# Reading roughness from an area

A printed resist edge wanders sideways about its mean line. The figure shows how the variance of that wandering is shared among frequencies along the edge, for a model edge with illustrative values, sampled every 1 nm without beam blur. The total roughness isn't plotted, but you can count it.

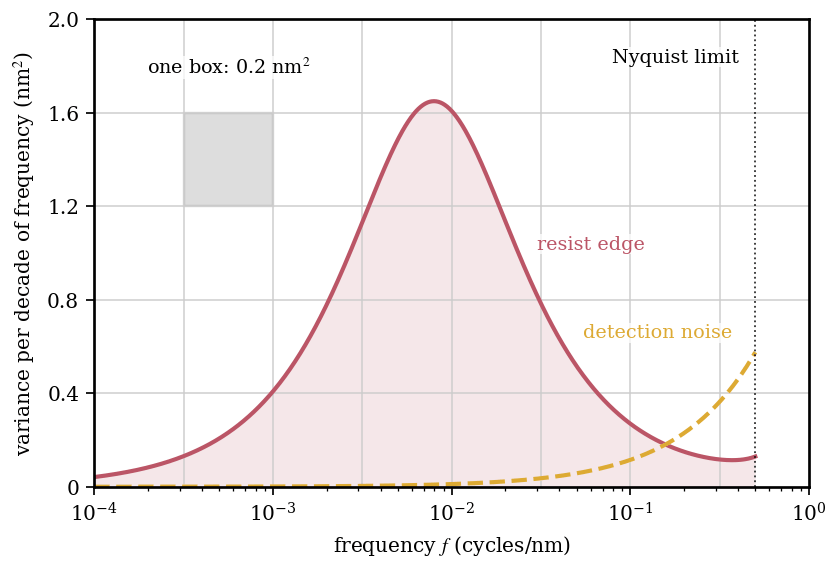

**1. Check the unit of area.** The grey box is half a decade wide and 0.4 nm² per decade high, so it holds $0.5\times0.4=0.2$ nm². Because the vertical axis is variance *per decade*, a box is worth the same anywhere on this logarithmic axis.

**2. Count under the solid curve.** The two columns that meet at $10^{-2}$ cycles/nm hold nearly seven boxes. Piece together the partly filled boxes on both sides and you should reach about eleven in all.

**3. Convert.** The variance is $11\times0.2=2.2$ nm², so the rms roughness is $\sqrt{2.2}\approx1.5$ nm.

**4. Add the noise.** Count under the dashed curve in the same way. Detection errors are independent of the edge, so add the boxes first and take the root afterwards. The noise wins at the right-hand end, yet it raises the measured rms roughness by less than 0.1 nm.